The ZORA Hamiltonian and its error at order c⁻²

1. Conventions and statement

Hartree atomic units are used, in which the speed of light is c = 1/α = 137.036. One electron moves in a static, real, spin-independent potential energy V(r), with no vector potential. Energies are counted from the rest energy c². The momentum is p = −i∇ and the kinetic energy is T = p²/2. The Pauli matrices obey σⱼσₖ = δⱼₖ + iεⱼₖₗσₗ, with repeated indices summed. Operators act on everything to their right, except that a derivative written as ∇V, ∇²V or ∇K acts on that function alone. The Dirac equation for the large and small two-component spinors φ and χ is

Vφ + cσ·p χ = Eφ,   (1a)
cσ·p φ − (2c² − V)χ = Eχ.   (1b)

The potential is independent of c and has a least upper bound V_max < 2c². It is either smooth with bounded derivatives or of the Coulomb form V = Δ − Z/r, with a constant Δ and 0 < Z < c. The case Δ = 0 is called the pure Coulomb potential.

Let ψ₀ be a normalised bound state of H₀ = T + V with energy E₀, and let ⟨…⟩ denote an expectation value in ψ₀. The Pauli Hamiltonian is

H_Pauli = H₀ − p⁴/(8c²) + ∇²V/(8c²) + σ·(∇V × p)/(4c²).   (2)

The three corrections are the mass-velocity, Darwin and spin-orbit terms, and E_Pauli is E₀ plus their expectation value. If the level is degenerate, ψ₀ is chosen to diagonalise their sum, and T is required to be a multiple of the unit matrix within the level. E_Dirac and E_ZORA are the corresponding eigenvalues of (1) and of (3) below, which tend to E₀ as c → ∞.

Between energies, the sign ≃ means that c² times the difference tends to zero as c → ∞ at fixed V. Between operators it means that the formal expansions agree through order c⁻².

Result. The zeroth-order regular approximation (ZORA), which is the zeroth order in E/(2c² − V), has the Hamiltonian

H_ZORA = V + σ·p K σ·p,   K = c²/(2c² − V).   (3)

It separates into a scalar part and a spin-orbit part:

H_ZORA = V + p·Kp + [c²/(2c² − V)²] σ·(∇V × p).   (4)

Its error at order c⁻² is

E_ZORA − E_Pauli ≃ E_ZORA − E_Dirac ≃ E₀⟨T⟩/(2c²).   (5)

For the pure Coulomb potential this becomes

E_ZORA − E_Pauli ≃ −E₀²/(2c²).   (6)

For V = 0, H_ZORA = p²/2, with no mass-velocity term.

Since ⟨T⟩ is positive, the error (5) has the sign of E₀. It also depends on the zero of energy. Adding a constant Δ to V leaves ψ₀ unchanged and raises E₀, E_Pauli and E_Dirac by Δ, whereas by (5) it raises E_ZORA by Δ[1 + ⟨T⟩/(2c²)] through order c⁻².

2. First derivation: elimination and operator expansion

Elimination of the small component. Suppose that |E| < 2c² − V_max. Then 2c² − V + E is positive everywhere, and (1b) gives χ = c(2c² − V + E)⁻¹σ·p φ. Substitution in (1a) leaves an equation for φ alone:

[V + σ·p c²/(2c² − V + E) σ·p]φ = Eφ.   (7)

With x = E/(2c² − V), the function between the two factors σ·p is

c²/(2c² − V + E) = K/(1 + x) = K(1 − x + x² − …).   (8)

The supposition on E makes |x| < 1 at every point, so the series converges everywhere. At an attractive Coulomb centre x tends to zero. Keeping the first term of (8) removes E from the operator in (7) and gives (3).

Separation of the spin. The product rule for the Pauli matrices gives

σ·p K σ·p = pⱼKpⱼ + iεⱼₖₗσₗ pⱼKpₖ.

In the second term write pⱼK = Kpⱼ − i(∂ⱼK). The part containing Kpⱼpₖ is symmetric in j and k and vanishes against εⱼₖₗ. What remains is εⱼₖₗσₗ(∂ⱼK)pₖ = σ·(∇K × p), so

σ·p K σ·p = p·Kp + σ·(∇K × p).   (9)

The chain rule gives ∇K = c²(2c² − V)⁻²∇V, and (4) follows. Equation (9) holds with any differentiable scalar function in place of K.

Expansion in c⁻². The function K obeys the identity

K = 1/2 + V/(4c²) + V²/[4c²(2c² − V)].

The last term, multiplied by c², tends to zero at each point as c → ∞. It is bounded by |V|/4 where V is negative, and it tends to zero uniformly where V is positive. By dominated convergence it therefore adds nothing at order c⁻² to the expectation value of H_ZORA, provided that ∫|V||σ·p ψ₀|² d³r is finite. The other two terms give

H_ZORA ≃ H₀ + σ·p V σ·p/(4c²).   (10)

By (9), σ·p V σ·p = p·Vp + σ·(∇V × p). The scalar term is rearranged with the double commutator

[pⱼ, [pⱼ, V]] = p²V − 2p·Vp + Vp² = −∇²V,

which gives p·Vp = TV + VT + ∇²V/2. Hence

H_ZORA ≃ H₀ + (TV + VT)/(4c²) + ∇²V/(8c²) + σ·(∇V × p)/(4c²).   (11)

Comparison with the Pauli Hamiltonian. The Darwin and spin-orbit terms of (11) are those of (2). In place of the mass-velocity term −p⁴/(8c²) = −T²/(2c²), equation (11) has (TV + VT)/(4c²). Subtraction gives

H_ZORA − H_Pauli ≃ (TV + VT + 2T²)/(4c²) = (TH₀ + H₀T)/(4c²).   (12)

Take the matrix element of (12) between two states a and b of the level E₀. In one product H₀ acts to the right and in the other to the left, each time giving E₀, so the element is E₀⟨a|T|b⟩/(2c²). By the premise on T this is a multiple of the unit matrix. The two first-order perturbation matrices therefore have the same eigenvectors, and their eigenvalues differ by E₀⟨T⟩/(2c²). This is (5) for the Pauli energy.

The first term of (8) that was dropped is −Kx ≃ −E₀/(4c²). In (7) it adds the operator −E₀p²/(4c²) = −E₀T/(2c²) to H_ZORA. First-order perturbation theory then gives E_Dirac − E_ZORA ≃ −E₀⟨T⟩/(2c²), which completes (5) and shows that E_Dirac ≃ E_Pauli.

Coulomb potential. The commutator [r·p, H₀] = i(2T − r·∇V) has vanishing matrix elements between bound states of equal energy, which is the virial theorem. For V = Δ − Z/r one has r·∇V = Δ − V = Δ − H₀ + T, and so

⟨a|T|b⟩ = (Δ − E₀)δ_ab

for orthonormal states of one level. The premise on degenerate levels is thus satisfied. For Δ = 0 it follows that ⟨T⟩ = −E₀, and (5) becomes (6).

For the 1s state ψ₀ = (Z³/π)^(1/2) exp(−Zr), multiplied by a constant spinor, the terms can be evaluated separately. With Δ = 0, the ZORA shift from (10) is ∫V|∇ψ₀|² d³r/(4c²) = −Z⁴/(4c²). The mass-velocity term is −‖p²ψ₀‖²/(8c²) = −5Z⁴/(8c²). The Darwin term, with ∇²V = 4πZδ(r), is Z⁴/(2c²), and the spin-orbit term vanishes. The Pauli shift is therefore −Z⁴/(8c²), half the ZORA shift. Their difference, −Z⁴/(8c²), equals −E₀²/(2c²) with E₀ = −Z²/2.

Free particle. For V = 0, K = 1/2 and (σ·p)² = p², so (3) gives H_ZORA = p²/2 for every c. The difference (12) reduces to p⁴/(8c²), which is the mass-velocity term with its sign reversed.

3. Second derivation: a stationary principle with a variable norm

This route uses neither the series (8) nor the operator expansion (11). It joins the ZORA and Dirac problems by a continuous family and follows the eigenvalue along it.

The family. For independent spinors φ and χ, and a parameter 0 ≤ s ≤ 1, define

W = ⟨φ|V|φ⟩ + 2c Re⟨χ|σ·p φ⟩ − ⟨χ|(2c² − V)|χ⟩,
N = ⟨φ|φ⟩ + s⟨χ|χ⟩.   (13)

W is the quadratic form of the Dirac Hamiltonian, and s is the weight of the small component in the norm. Requiring the quotient E = W/N to be stationary under variations of φ and of χ gives

Vφ + cσ·p χ = Eφ,   (14a)
cσ·p φ − (2c² − V)χ = sEχ.   (14b)

At s = 1 these are the Dirac equations (1).

The end point s = 0. Here N does not contain χ, so χ is fixed by W alone. Put D = 2c² − V, which is positive, and χ₁ = cD⁻¹σ·p φ. Completing the square gives

W = ⟨φ|V|φ⟩ + ⟨σ·p φ|K|σ·p φ⟩ − ⟨χ − χ₁|D|χ − χ₁⟩,   (15)

with K = c²/D. The last term, with its minus sign, is negative unless χ = χ₁. The maximum of W over χ is therefore the sum of the first two terms, which is the quadratic form of the operator (3). Variation of φ then gives H_ZORA φ = Eφ. Thus E(0) = E_ZORA and E(1) = E_Dirac. Since (14b) reads cσ·p φ = D(1 + sE/D)χ, setting s = 0 is the same as taking the zeroth order in E/(2c² − V).

The spin dependence is contained in the second term of (15):

∫K(∂ⱼφ)†σⱼσₖ(∂ₖφ) d³r = ∫K|∇φ|² d³r + iεⱼₖₗ∫K(∂ⱼφ)†σₗ(∂ₖφ) d³r.

Integrate the last term by parts with respect to the coordinate j, with vanishing surface terms. The contribution of ∂ⱼ∂ₖφ cancels by antisymmetry, leaving

−iεⱼₖₗ∫(∂ⱼK)φ†σₗ(∂ₖφ) d³r = ⟨φ|σ·(∇K × p)|φ⟩.

With ∇K = c²D⁻²∇V this is the spin-orbit part of (4), and ∫K|∇φ|² d³r is the form of p·Kp.

Motion of the eigenvalue. Suppose that a normalisable solution of (14) depends differentiably on s from 0 to 1, with 2c² − V + sE positive. Because W/N is stationary, the changes of φ and χ with s do not contribute to dE/ds. The explicit s in N gives

dE/ds = −E w(s),   w(s) = ⟨χ|χ⟩/(⟨φ|φ⟩ + s⟨χ|χ⟩).   (16)

Integration from 0 to 1 yields

E_ZORA = E_Dirac exp(∫₀¹ w(s) ds).   (17)

If χ vanished, (14b) would require σ·p φ = 0, which no nonzero normalisable φ satisfies. Hence w is positive. At finite c, a nonzero Dirac eigenvalue and its ZORA partner therefore have the same sign, and the ZORA value has the larger magnitude.

The order c⁻². Equation (14b) gives

cχ = [c²/(2c² − V + sE)] σ·p φ.

As c → ∞ the bracket stays bounded and tends to 1/2 at each point where V is finite. Suppose that φ and its gradient tend in norm to ψ₀ and its gradient, uniformly in s. Then cχ tends in norm to σ·p ψ₀/2, and

c²w(s) → ⟨p²⟩/4 = ⟨T⟩/2,

independently of s. Expanding the exponential in (17) and replacing E_Dirac by E₀ in the correction gives

E_ZORA − E_Dirac ≃ E₀⟨T⟩/(2c²).

The error is thus the energy multiplied by the squared norm of the small component, which the choice s = 0 omits from N. For a smooth potential, the unitary Foldy–Wouthuysen transformation makes the Dirac Hamiltonian block diagonal through order c⁻², with (2) as its upper block. Hence E_Dirac ≃ E_Pauli, and (5) follows.

Coulomb potential. For V = Δ − Z/r, equations (14) read

−(Z/r)φ + cσ·p χ = (E − Δ)φ,
cσ·p φ − (Z/r)χ = (2c² − Δ + sE)χ.   (18)

Let η be a bound Dirac eigenvalue of the pure Coulomb potential. Its spinors solve (18) with the coefficients η and 2c² + η on the right. Both operators on the left scale as an inverse length. The same spinors evaluated at λr therefore solve (18) with the coefficients λη and λ(2c² + η), and they solve the problem for given s and Δ if

E − Δ = λη,   2c² − Δ + sE = λ(2c² + η).

These two linear equations give

E(s) = 2c²(η + Δ)/[2c² + (1 − s)η],
λ = [2c² − (1 − s)Δ]/[2c² + (1 − s)η].   (19)

The scale factor λ is positive because Δ < 2c² and η > −c². At s = 1, E_Dirac = η + Δ. At s = 0,

E_ZORA = 2c²E_Dirac/(2c² + η),
E_ZORA − E_Dirac = −ηE_Dirac/(2c² + η).   (20)

For principal quantum number n and total angular momentum j, Sommerfeld's formula for η has the expansion

η ≃ −Z²/(2n²) − [Z⁴/(2n⁴c²)] [n/(j + 1/2) − 3/4].

This is the fine-structure formula that the Pauli Hamiltonian gives, so E_Dirac ≃ E_Pauli holds here too. As c → ∞, η tends to E₀ − Δ, and the error in (20) becomes E₀(Δ − E₀)/(2c²) at order c⁻². For Δ = 0 this is (6), obtained without the virial theorem.

Free particle. For V = 0 and a plane wave of momentum p, equations (14) have a nonzero solution when E(2c² + sE) = c²p². The root that stays finite as c → ∞ is

E = p²/[1 + (1 + sp²/c²)^(1/2)] ≃ p²/2 − sp⁴/(8c²).

The mass-velocity term is proportional to s. It has its Pauli value at s = 1 and is absent at s = 0, where E = p²/2 for every c.

4. What each route assumes

Both routes start from the one-electron Dirac equation with a given local potential that does not depend on c or on the state. Both need V_max < 2c², which makes K finite and positive. Both compare the Hamiltonians with the same V and the same zero of energy, and both concern a bound level with a nonrelativistic limit.

The first route needs |E| < 2c² − V_max for the series (8). It assumes that first-order perturbation theory gives the c⁻² coefficient of each eigenvalue, with T a multiple of the unit matrix in a degenerate level. The quantities ∫|V||σ·p ψ₀|² d³r, ‖p²ψ₀‖ and ⟨∇²V⟩ must be finite. For a Coulomb centre the power series of K in V/(2c²) diverges at r < Z/(2c² + Δ), so the perturbative premise does not follow from convergence of that series. The step to (6) uses the virial theorem. In return, this route gives the operator relation (12), which locates the error in the mass-velocity term.

The second route assumes a branch of normalisable solutions of (14) that is differentiable in s, with 2c² − V + sE positive and with vanishing surface terms. These premises give (17) at finite c. The step to (5) adds the convergence of φ and its gradient, uniformly in s. The passage from E_Dirac to E_Pauli rests on the Foldy–Wouthuysen transformation or, for the Coulomb form, on the fine-structure formula. The closed form (20) needs the 1/r dependence at all distances, that is, a point nucleus and at most a constant added potential. For that potential (19) constructs the branch explicitly, and its expansion confirms the coefficient that the first route takes from perturbation theory.

5. A model of the gold 1s level

Take a fixed point nucleus with Z = 79. For the 1s state, Sommerfeld's formula gives η = c²(γ − 1), with γ = (1 − Z²/c²)^(1/2) = 0.8171. In energy units, 2c² = 1022.0 keV and ⟨T⟩ = Z²/2 = 84.91 keV.

Model A is the pure Coulomb potential. Model B represents the other electrons by a constant Δ, chosen to put the Dirac level at an assumed energy of −81 keV. This requires Δ = 12.46 keV, which is then held fixed. The results for B belong to this model potential. In both models E₀ = Δ − Z²/2 and E_Pauli = E₀ − Z⁴/(8c²).

Energies in keV, for model A and model B:

E₀:  -84.91 and -72.45
E_Pauli:  -91.97 and -79.51
E_Dirac:  -93.46 and -81.00
E_ZORA from (20):  -102.87 and -89.15
Error at order c⁻², from (5):  -7.06 and -6.02
E_ZORA − E_Dirac, from (20):  -9.41 and -8.15

In model B the expansion parameter of (8) obeys |x| ≤ 0.0802 at all distances. The power series of K in V/(2c²), by contrast, diverges inside 0.164 times the orbital radius 1/Z.

By (20), E_ZORA/E_Dirac = 2/(1 + γ) = 1.101 in both models, so ZORA overestimates the magnitude of the 1s energy by 10.1 percent. In model A, η = 2E₀/(1 + γ), and the error in (20) exceeds its c⁻² term (6) by the factor [2/(1 + γ)]³ = 1.33. In going from A to B the Dirac level rises by Δ, while the ZORA level rises by 2Δ/(1 + γ) = 13.71 keV.

The error of the ZORA 1s energy (20), measured from the Dirac and from the Pauli energy, is plotted against Z for the pure Coulomb potential (Δ = 0), together with the term −E₀²/(2c²) of (6). Both differences are negative and follow this common term at small Z, but exceed it in magnitude more and more as Z grows. At gold, Z = 79, the term gives -7.06 keV, against -9.41 keV for E_ZORA − E_Dirac and -10.90 keV for E_ZORA − E_Pauli.

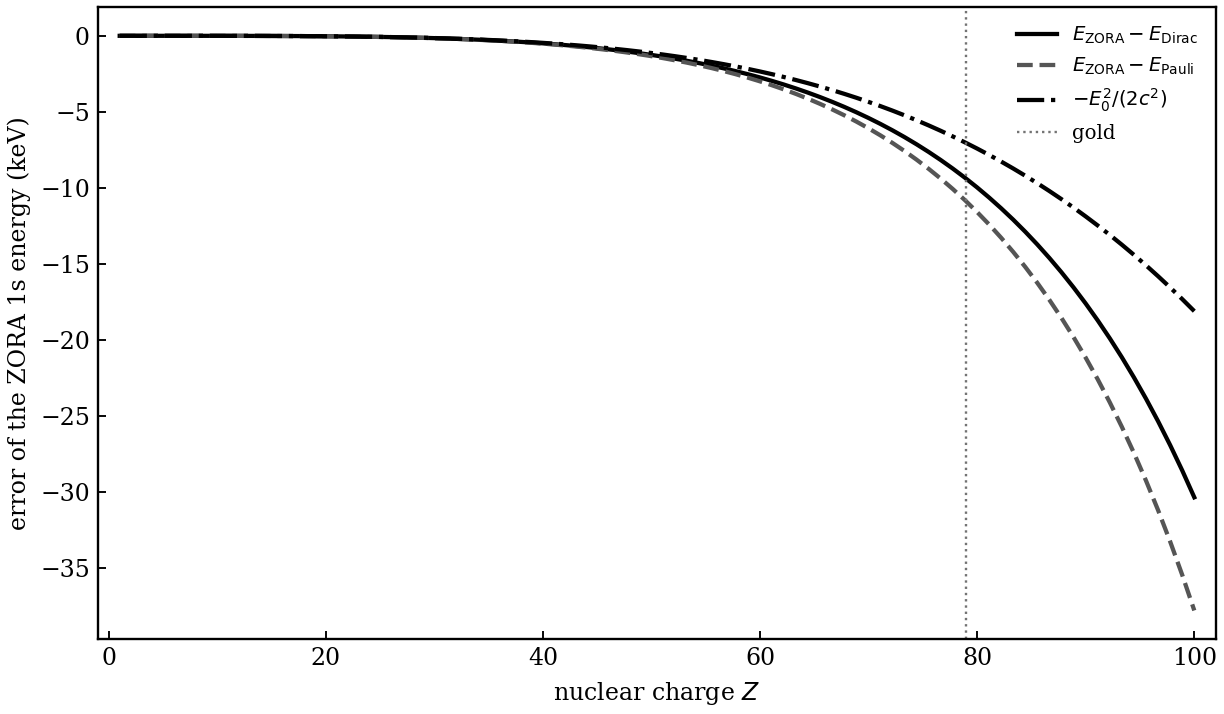

